# Identifying a beam and its target

Each beam consists of either electrons or positrons. The curves are calculated for a point nucleus that hardly recoils, and they show how far scattering departs from Rutherford's law:

$$R = 1-\beta^2 s^2 \pm \pi\alpha Z\,\beta\, s(1-s),\qquad s=\sin\frac{\theta}{2}$$

Here $\beta$ is the particle's speed divided by that of light, $Z$ the nuclear charge number and $\alpha\approx1/137$. The plus sign is for electrons, the minus sign for positrons.

**1. Which beam is made of positrons?**

Look at the left edge, where $s$ is small. The spin term, $\beta^2s^2$, fades faster there than the last term, which is proportional to $s$. The initial slope therefore shows the sign of the charge: electrons, attracted by the nucleus, start upwards from the dotted line, and positrons start downwards. Only one curve does the latter.

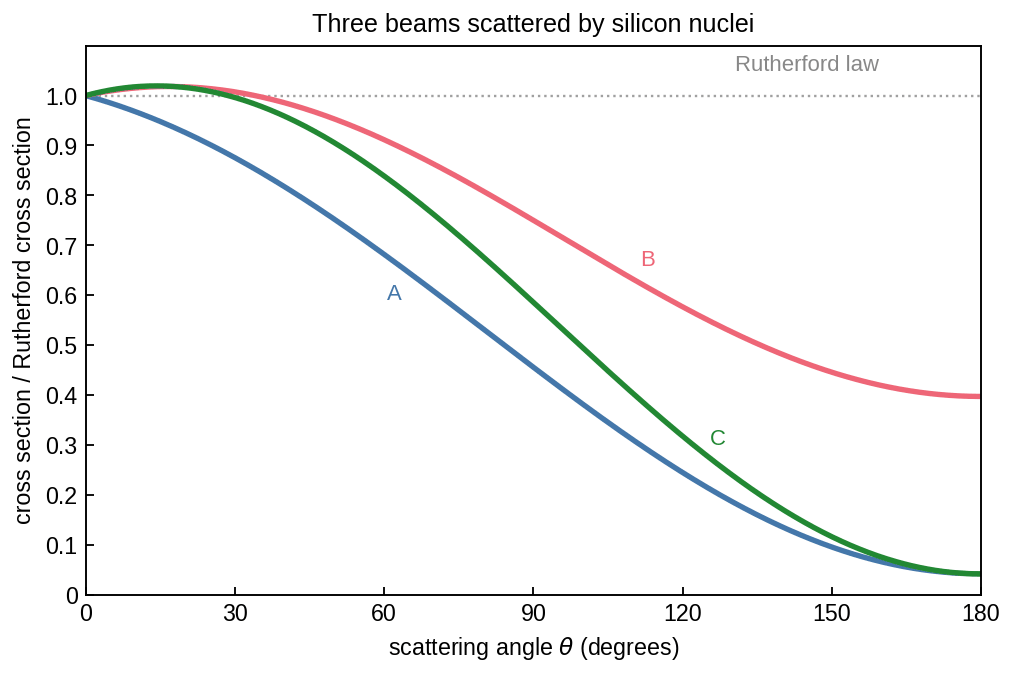

**2. What are the beam energies?**

Go to the right edge. At 180° $s=1$, so the charge term vanishes and

$$R=1-\beta^2=\frac{1}{\gamma^2},$$

where $\gamma$ is the total energy divided by the rest energy, 0.511 MeV. Two curves end together near 0.04, which gives $\gamma\approx5$ and a kinetic energy of about $4\times0.511\approx2.0$ MeV. They belong to opposite charges at the same energy.

The same reading for the remaining curve gives about 0.3 MeV. Its end lies higher because the slower particle can reverse more easily. Reversal along the beam axis requires a change of helicity (the spin's direction relative to the motion), which an electric field hardly causes in a fast particle.

**3. Cover the title and keep only curve B. Which element is the target?**

B rises above the dotted line and later comes back to it. At that return the spin term and the charge term cancel:

$$\beta^2s^2=\pi\alpha Z\,\beta\, s(1-s)\quad\Rightarrow\quad Z=\frac{\beta}{\pi\alpha}\,\frac{s}{1-s}$$

Two readings are enough. The depth of B's right end below the dotted line is $\beta^2$, which gives $\beta\approx0.775$. The return is near 34°, so $s=\sin17^\circ\approx0.292$. Then

$$Z\approx\frac{137\times0.775}{\pi}\times\frac{0.292}{0.708}\approx14,$$

which is silicon. An error of one degree in the crossing shifts $Z$ by a little over half a unit, so a careful reading singles out the element or at worst a neighbour.

The crossing works as a charge meter because the two competing effects depend on different things: the spin term on speed alone, the other also on the nucleus. At a given speed, a larger $Z$ moves the return to larger angles. The reading fits so well because B was drawn from this very formula, which keeps only the first correction in $\alpha Z$. Near the return $R$ falls by only 0.002 per degree, so omitted terms of order $(\alpha Z)^2\approx0.01$ can shift a measured crossing by several degrees, and the inferred $Z$ by a few units, even for silicon. A measured curve should therefore be compared with the full solution of the Dirac equation.